# Non-conservative current-induced force and runaway modes

## Statement

A constriction, such as the neck of a graphene nanoribbon, joins two leads $l=L,R$. Its electrons are independent and move in a Hamiltonian $h(X)$ that depends on nuclear coordinates $X_a$ but not on the bias $V$. Lead $l$ fills its incoming channels with the Fermi function $f_l(E)=f(E-\mu_l)$. The leads have a common temperature, and $\mu_{L,R}=\mu\pm eV/2$ with $e>0$. There are no bound states, so the leads fix all occupations.

The scattering matrix for frozen nuclei, $S(E,X)$, is unitary and smooth, and its columns label the incoming channels. $P_l$ projects on the channels of lead $l$, traces include spin, $\partial_a=\partial/\partial X_a$, and repeated coordinate indices are summed. By unitarity the matrices

$$Q_a=-iS^\dagger\partial_aS$$

are Hermitian, and $\partial_aS^\dagger\,\partial_bS=Q_aQ_b$.

**Force.** The electrons exert on frozen nuclei the mean force

$$F_a=\sum_l\int\frac{dE}{2\pi i}\,f_l\,\mathrm{Tr}\left[P_lS^\dagger\partial_aS\right].\tag{1}$$

**Curl.** Its curl is

$$C_{ab}\equiv\partial_aF_b-\partial_bF_a=\sum_l\int\frac{dE}{\pi}\,f_l\,\mathrm{Im\,Tr}\left[P_l\,\partial_aS^\dagger\,\partial_bS\right].\tag{2}$$

The curl vanishes in equilibrium and is linear in the bias to leading order. At zero temperature

$$C_{ab}=\frac{eV}{\pi}\,\mathrm{Im\,Tr}\left[P_LQ_aQ_b\right]_{E=\mu}+O(V^3).\tag{3}$$

**Runaway.** Let $x_1,x_2$ be the displacements of two modes of equal mass $M$ from a point where the total force vanishes. Let the symmetric parts of the total force-constant and friction matrices be $M\omega_0^2$ and $M\eta$ times the unit matrix. The friction rate $\eta=\eta_e+\eta_0>0$ has an electronic part and a lattice part; the other lattice forces are conservative. To first order in displacement and velocity,

$$\begin{aligned}\ddot x_1+\eta\dot x_1+\omega_0^2x_1&=-Ax_2-B\dot x_2,\\ \ddot x_2+\eta\dot x_2+\omega_0^2x_2&=Ax_1+B\dot x_1,\end{aligned}\tag{4}$$

where $A=C_{12}/2M$ is the antisymmetric force constant per unit mass. The Lorentz-like term, with coefficient $B$, does no work. A solution grows exponentially if

$$\left|A-\tfrac12\eta B\right|>\eta\bar\omega,\qquad \bar\omega=\sqrt{\omega_0^2+B^2/4},\tag{5}$$

and all solutions decay if the inequality is reversed. For $B=0$ the condition for runaway is $|A|>\eta\omega_0$.

## First derivation: Green function and normal modes

### Force

Let the constriction have finitely many orbitals, coupled to the lead channels by a matrix $W$ that is independent of $E$ and $X$. Define

$$\Gamma=2\pi W^\dagger W,\qquad G=(E-h+i\Gamma/2)^{-1},\qquad \Lambda_a=\partial_ah.$$

Write the amplitudes on the orbitals as $\phi\,e^{-iEt/\hbar}$, where $\phi$ has one column for each incoming wave, normalised to a delta function of energy. With the leads eliminated, the Schrödinger equation reads

$$(E-h+i\Gamma/2)\,\phi+i\hbar\dot\phi=W^\dagger.\tag{6}$$

For frozen nuclei $\phi=GW^\dagger$, and the outgoing waves are given by the Mahaux–Weidenmüller formula $S=1-2\pi iWGW^\dagger$. Filling each incoming wave according to its lead gives the density matrix per unit energy and the force $-\langle\partial_ah\rangle$:

$$\rho_E=\sum_lf_l\,GW^\dagger P_lWG^\dagger,\qquad F_a=-\int dE\,\mathrm{Tr}[\Lambda_a\rho_E].\tag{7}$$

Since $G^{-1}-(G^\dagger)^{-1}=i\Gamma$, the spectral matrix is

$$Y\equiv i(G-G^\dagger)=G^\dagger\Gamma G=G\Gamma G^\dagger.$$

It follows that $S^\dagger WG=W(G+iG^\dagger\Gamma G)=WG^\dagger$. Together with $\partial_aG=G\Lambda_aG$ this gives

$$S^\dagger\partial_aS=-2\pi i\,WG^\dagger\Lambda_aGW^\dagger.\tag{8}$$

A cyclic permutation turns the trace in (7) into $\sum_lf_l\,\mathrm{Tr}[P_lWG^\dagger\Lambda_aGW^\dagger]$. Substituting (8) proves (1).

### Curl

In $\partial_aF_b-\partial_bF_a$ the terms containing $S^\dagger\partial_a\partial_bS$ cancel, which leaves

$$C_{ab}=\sum_l\int\frac{dE}{2\pi i}\,f_l\,\mathrm{Tr}\left[P_l\left(\partial_aS^\dagger\partial_bS-\partial_bS^\dagger\partial_aS\right)\right].$$

The two traces are complex conjugates, so their difference is $2i$ times the imaginary part of the first. This proves (2).

The trace of a product of two Hermitian matrices is real. Since $P_L+P_R=1$, we have $\mathrm{Im\,Tr}[P_RQ_aQ_b]=-\mathrm{Im\,Tr}[P_LQ_aQ_b]$, and

$$C_{ab}=\int\frac{dE}{\pi}\,(f_L-f_R)\,\mathrm{Im\,Tr}[P_LQ_aQ_b].\tag{9}$$

This vanishes at $V=0$ for any temperature and is odd in $V$. At zero temperature $f_L-f_R$ selects an interval of width $eV$ centred on $\mu$, which gives (3).

### Forces linear in velocity

For moving nuclei, one iteration of (6) gives

$$\phi=GW^\dagger-i\hbar\,\dot X_b\,G^2\Lambda_bGW^\dagger.$$

The correction and its Hermitian conjugate change the density matrix and add a force $-\gamma_{ab}\dot X_b$, with

$$\gamma_{ab}=2\hbar\int dE\;\mathrm{Im\,Tr}\left[\Lambda_aG^2\Lambda_b\rho_E\right].\tag{10}$$

The symmetric part $\gamma^s$ is the electronic friction matrix. The antisymmetric part defines $MB=(\gamma_{12}-\gamma_{21})/2$.

In equilibrium $\rho_E=fY/2\pi$. Using $G^2-G^{\dagger2}=i\,\partial_EY$, the symmetric part of (10) becomes $(\hbar/4\pi)\int dE\,f\,\partial_E\mathrm{Tr}[\Lambda_aY\Lambda_bY]$. By (8) this trace equals $\mathrm{Tr}[Q_aQ_b]$, and an integration by parts gives

$$\gamma^s_{ab}=\frac{\hbar}{4\pi}\int dE\,(-\partial_Ef)\,\mathrm{Tr}[Q_aQ_b]\qquad(V=0).\tag{11}$$

### Stability

The antisymmetric part of the matrix $\partial_bF_a$ produces the force $\tfrac12C_{12}(-x_2,x_1)$. Adding the symmetric force constants, the friction and the antisymmetric part of (10) gives (4), with $A=C_{12}/2M$. Multiplying (4) by the velocities and summing yields

$$\frac{d}{dt}\,\frac{\dot x_1^2+\dot x_2^2+\omega_0^2(x_1^2+x_2^2)}{2}=A\,(x_1\dot x_2-x_2\dot x_1)-\eta\,(\dot x_1^2+\dot x_2^2).$$

The terms in $B$ have cancelled, so the Lorentz-like force does no work. The work of the $A$ term is proportional to the oriented area swept out.

With $z=x_1+ix_2$, equations (4) combine into

$$\ddot z+(\eta-iB)\dot z+(\omega_0^2-iA)z=0.$$

The solutions $z\propto e^{i\omega t}$ have

$$\omega=\tfrac12\left(B+i\eta\pm\sqrt Z\right),\qquad Z=4\bar\omega^2-\eta^2+i(2\eta B-4A).\tag{12}$$

Growth means $\mathrm{Im}\,\omega<0$, which holds for one root if and only if $|\mathrm{Im}\sqrt Z|>\eta$. Because $(\mathrm{Im}\sqrt Z)^2=(|Z|-\mathrm{Re}\,Z)/2$, this is the condition $|Z|>\mathrm{Re}\,Z+2\eta^2$. The right side equals $4\bar\omega^2+\eta^2$ and is positive, so both sides may be squared:

$$(2\eta B-4A)^2>16\,\eta^2\bar\omega^2.$$

This is (5). With the inequality reversed, both roots have positive imaginary parts and decay.

The role of degeneracy follows from the same calculation. Take $B=0$ and squared frequencies $\omega_0^2\pm\delta$ with $0\le\delta<\omega_0^2$. The force-constant matrix per unit mass has the eigenvalues $\omega_0^2\pm\sqrt{\delta^2-A^2}$. For $|A|\le\delta$ they are real and positive, and the motion is damped. For $|A|>\delta$, (12) applies with $A$ replaced by $\sqrt{A^2-\delta^2}$. Runaway then requires

$$A^2>\delta^2+\eta^2\omega_0^2.\tag{13}$$

## Second derivation: golden rule for circular vibrations

### Matrix elements and force

Let $|En\rangle$ be the scattering state at fixed $X$ that enters through channel $n$, normalised by $\langle E'n'|En\rangle=\delta_{n'n}\delta(E-E')$. Its occupation $f_n$ is that of the lead containing the channel. A small displacement adds the perturbation $x_a\partial_ah$, with matrix elements

$$u_a(E',E)_{n'n}=\langle E'n'|\partial_ah|En\rangle.$$

For a static displacement, first-order time-dependent perturbation theory gives the transition amplitude

$$-\frac{i}{\hbar}\int dt\,e^{i(E'-E)t/\hbar}\,x_au_a(E',E)=-2\pi i\,\delta(E'-E)\,x_au_a(E,E).$$

The perturbation thus redistributes an incoming wave among the unperturbed scattering states, and these leave the constriction according to $S(X)$. Hence $S(X+x)=S(X)\,[1-2\pi i\,x_au_a(E,E)]$ to first order, or

$$u_a(E,E)=-\frac{Q_a}{2\pi}.\tag{14}$$

The mean force is minus the sum of the diagonal elements over the occupied states, $F_a=-\sum_l\int dE\,f_l\,\mathrm{Tr}[P_lu_a(E,E)]$. With (14) this is (1).

### Circular modes

Now quantise the two displacements. The mean force is balanced at the stationary point, and the electronic shifts of the vibrational levels are included in $\omega_0$ and $B$. The Lorentz-like force derives from the vector potential $\tfrac12MB\,(x_2,-x_1)$, so the vibrational Hamiltonian is

$$H_{\rm v}=\frac{p_1^2+p_2^2}{2M}+\frac{M\bar\omega^2}{2}(x_1^2+x_2^2)+\frac B2(x_1p_2-x_2p_1).$$

Introduce the annihilation operators $b_\pm$ of circular quanta, with occupation numbers $N_\pm$ and angular momentum $\hbar(N_+-N_-)$. Then

$$H_{\rm v}=\sum_\pm\hbar\Omega_\pm\left(N_\pm+\tfrac12\right),\qquad \Omega_\pm=\bar\omega\pm\frac B2,$$

$$x_1+ix_2=\lambda\,(b_+^\dagger+b_-),\qquad \lambda^2=\frac{\hbar}{M\bar\omega}.$$

The mode $+$ circulates counterclockwise. The Lorentz-like term is part of the time-independent $H_{\rm v}$, which conserves both $N_\pm$ and the vibrational energy. It splits the frequencies and does no work.

With $v=u_1-iu_2$, the coupling to the electrons is

$$x_1u_1+x_2u_2=\frac\lambda2\left[(b_+^\dagger+b_-)\,v+(b_++b_-^\dagger)\,v^\dagger\right].$$

### Rates

A quantum of the mode $+$ is emitted when an electron passes from channel $n$ at energy $E+\varepsilon/2$ to channel $n'$ at $E-\varepsilon/2$, where $\varepsilon=\hbar\Omega_+$. The golden-rule prefactor is $(2\pi/\hbar)(\lambda/2)^2=\pi/(2M\bar\omega)$. Emission and the reverse absorption have the same squared matrix element, and their statistical factors differ by

$$(N_++1)f_n(1-f_{n'})-N_+f_{n'}(1-f_n)=N_+(f_n-f_{n'})+f_n(1-f_{n'}).$$

The part proportional to $N_+$ is therefore governed by

$$D(\varepsilon)=\sum_{n,n'}\int dE\,\left|v\!\left(E-\tfrac\varepsilon2,E+\tfrac\varepsilon2\right)_{n'n}\right|^2\left[f_n\!\left(E+\tfrac\varepsilon2\right)-f_{n'}\!\left(E-\tfrac\varepsilon2\right)\right].\tag{15}$$

For the mode $-$, $v^\dagger$ takes the place of $v$. Exchanging the labels $n$ and $n'$ shows that $D(\varepsilon)$ is then replaced by $-D(-\varepsilon)$. The electrons change the mean occupations at the rates

$$\dot N_\pm=\pm\frac{\pi}{2M\bar\omega}\,D(\pm\hbar\Omega_\pm)\,N_\pm+s_\pm,\tag{16}$$

where the spontaneous rates $s_\pm\ge0$ are independent of $N_\pm$.

### Curl from the work per cycle

For $N_+\gg1$ the mode $+$ describes a circle with squared radius $r^2=\lambda^2N_+$. By (16), the energy it receives in one period is

$$\hbar\Omega_+\dot N_+\,\frac{2\pi}{\Omega_+}=\pi r^2\cdot\pi D(\hbar\Omega_+).$$

In the limit of slow motion this is the work of the static force around the circle, which by Stokes' theorem equals $\pi r^2C_{12}$ for small $r$. Therefore $C_{12}=\pi D(0)$. The oscillator may be an auxiliary trap centred at any $X$ in any coordinate plane, so the argument determines every component of the curl.

At $\varepsilon=0$, summing over the channel that does not carry the Fermi function gives

$$D(0)=\sum_l\int dE\,f_l\,\mathrm{Tr}\left[P_l(v^\dagger v-vv^\dagger)\right].$$

Here $v^\dagger v-vv^\dagger=-2i[u_1,u_2]$, so the trace is $4\,\mathrm{Im\,Tr}[P_lu_1u_2]$. By (14) it equals $\pi^{-2}\,\mathrm{Im\,Tr}[P_lQ_1Q_2]$, and $C_{12}=\pi D(0)$ becomes (2).

In (15) at $\varepsilon=0$, transitions within one lead drop out, and transitions between the leads carry the factor $\pm(f_L-f_R)$. The coefficient of $f_L-f_R$ is the trace just evaluated for $l=L$. The curl therefore vanishes in equilibrium, and integration over the bias window at zero temperature gives (3).

### Threshold from the balance of rates

A friction force $-M\eta_0\dot x_a$ removes the power $M\eta_0\Omega_\pm^2r^2$ from a circular orbit, that is, $\eta_0\Omega_\pm N_\pm/\bar\omega$ quanta per unit time. To first order in frequency,

$$\pm D(\pm\hbar\Omega_\pm)=\pm D(0)+\hbar\Omega_\pm D'(0).$$

The second term enters (16) in the same form as a friction, with

$$\eta_e=-\frac{\pi\hbar}{2M}\,D'(0).$$

In equilibrium $D'(0)=\int dE\,(\partial_Ef)\,\mathrm{Tr}[u_1^2+u_2^2]$. With (14) this gives $M\eta_e=(\gamma^s_{11}+\gamma^s_{22})/2$, in agreement with (11).

Inserting $\pi D(0)=2MA$ and adding the lattice friction gives

$$\dot N_\pm=\frac{\pm A-\eta\,\Omega_\pm}{\bar\omega}\,N_\pm+s_\pm.\tag{17}$$

The mode $+$ runs away for $A>\eta(\bar\omega+B/2)$, and the mode $-$ for $-A>\eta(\bar\omega-B/2)$. Together these conditions are (5). The Lorentz-like term moves the threshold because it changes the frequency, and with it the frictional loss per cycle.

For $\varepsilon\ge|eV|$ no bracket in (15) is positive, since $f$ is a decreasing function. The same holds for the mode $-$. According to (16), the electrons can thus amplify a mode only if $|eV|>\hbar\Omega_\pm$.

## What each route assumes

**Both routes** use independent electrons, a Hamiltonian independent of bias, leads in equilibrium at a common temperature, and the absence of bound states. Equations (1) and (2) hold for any bias under these premises. Condition (5) also uses motion linearised about a stationary point, equal masses, and isotropic symmetric parts of the force-constant and friction matrices at the bias in question.

**The first route** treats the nuclei as classical and the coupling $W$ as constant. It keeps the first order of the expansion of (6) in the nuclear velocity. It supplies both the friction and $B$ through (10). Its stability analysis places no restriction on the sizes of $A$, $B$ and $\eta>0$ in (4), and for $B=0$ it extends to unequal frequencies through (13).

**The second route** needs a perturbation localised in the constriction, but it allows the coupling to the leads to depend on energy. It treats the vibrations quantum mechanically and the electron–vibration coupling to second order, with gain and loss rates small compared with $\Omega_\pm$. It takes $\omega_0$ and $B$ as given, and it uses isotropy to treat the two circular modes separately.

Equation (16) contains no expansion in frequency, whereas (17) keeps the first order in $\hbar\Omega_\pm$. For matrix elements independent of energy, $D(\varepsilon)=\sum_{n,n'}|v_{n'n}|^2(\mu_n-\mu_{n'}-\varepsilon)$ is linear in $\varepsilon$. In that case the expansion imposes no condition on the ratio $\hbar\Omega_\pm/eV$.

## A model nanoribbon constriction

Represent the neck of the ribbon by two $\pi$ orbitals joined by a hopping energy $J$. Each orbital couples to one half of the ribbon through one spin-degenerate channel. The mode $x_1$ shifts the two orbital energies in opposite directions, and $x_2$ modulates the hopping. In terms of Pauli matrices, assume for each spin

$$h=-J\sigma_x+g\,(x_1\sigma_z+x_2\sigma_x),\qquad \Gamma=2J,\qquad P_L=\tfrac12(1+\sigma_z),$$

with $W=\sqrt{J/\pi}$ times the unit matrix, $\mu=0$ and zero temperature. The lattice potential is assumed to make $x=0$ a stationary point with isotropic total force constant $M\omega_0^2$ at $V=0$.

At $x=0$, (8) gives

$$Q_1=2Jg\,\frac{2J^2\sigma_y-E^2\sigma_z}{E^4+4J^4},\qquad Q_2=2Jg\,\frac{2EJ-(E^2+2J^2)\sigma_x}{E^4+4J^4}.$$

With a factor 2 for spin, (9) and (11) yield

$$A=\frac1{\pi M}\int_{-eV/2}^{eV/2}\frac{8J^4g^2(E^2+2J^2)}{(E^4+4J^4)^2}\,dE=\frac{g^2\,eV}{\pi MJ^2}\left[1+\frac{(eV)^2}{24J^2}+\dots\right],$$

$$\eta_e=\frac{\hbar g^2}{\pi MJ^2}\qquad(V=0).$$

The premises of (4) hold to first order in $V$. To that order the bias adds $eV\sigma_y\,\delta(E)/(4\pi J)$ to $\rho_E$ for each spin, and at $E=0$ one has $G=(\sigma_x-i)/2J$ and $G^2=-i\sigma_x/2J^2$. The traces $\mathrm{Tr}[\Lambda_a\sigma_y]$ and $\mathrm{Tr}[\Lambda_a\sigma_x\Lambda_b\sigma_y]$ vanish, so the bias changes neither the force (7) nor the matrix (10).

The equilibrium parts of $\gamma_{12}$ and $\gamma_{21}$ vanish too, being traces of $\sigma_z$ times a function of $\sigma_x$. Hence $B=0$. The change of the force constants $-\partial_bF_a=2\,\mathrm{Re}\int dE\,\mathrm{Tr}[\Lambda_aG\Lambda_b\rho_E]$ is proportional to $\mathrm{Tr}[\Lambda_a\Lambda_b\sigma_y]$, which is antisymmetric, so the symmetric part stays isotropic.

To this order $A=\eta_e\,eV/\hbar$, and (5) gives runaway for $|V|>V_c$, where

$$eV_c=\hbar\omega_0\left(1+\frac{\eta_0}{\eta_e}\right).$$

Take the assumed model parameters $J$ = 2 eV, $g$ = 4 eV/Å, $M$ = 12 amu, $\hbar\omega_0$ = 0.15 eV and $\eta_0$ = 0.5 ps$^{-1}$. The model then has $\eta_e$ = 0.674 ps$^{-1}$ and $V_c$ = 0.261 V.

At $V$ = 0.4 V, above this threshold, $A$ = 409 ps$^{-2}$. The energy of the counterclockwise mode grows at the rate $-2\,\mathrm{Im}\,\omega$ = 0.623 ps$^{-1}$ according to (12). Equation (16), evaluated with the energy-dependent elements $u_a(E',E)=WG^\dagger(E')\Lambda_aG(E)W^\dagger$ and reduced by $\eta_0$, gives 0.623 ps$^{-1}$. By (13), the runaway at this bias is suppressed if the two vibrational quanta differ by more than 0.90 meV.

The energy growth rate of the less stable mode is plotted against the bias for these parameters, with $A$ taken to first order in $V$ in (12). For degenerate modes, (12) and the golden rule (16) reduced by $\eta_0$ give nearly the same straight line, which starts at $-\eta$ and crosses zero at $V_c$ = 0.261 V. If the quanta differ by $\hbar\delta/\omega_0$ = 0.5 meV or 1 meV, the rate stays at $-\eta$ until $A$ exceeds $\delta$, and runaway begins at the higher bias set by (13).

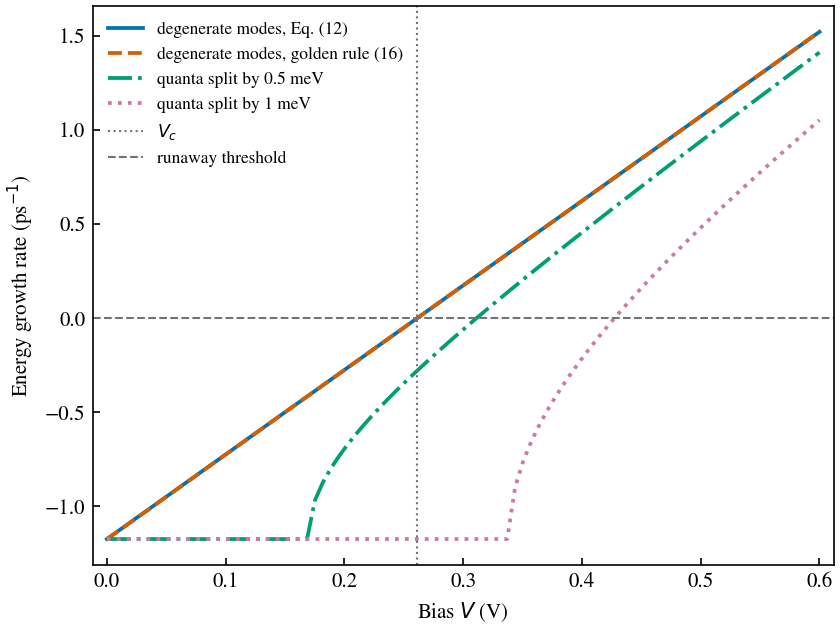

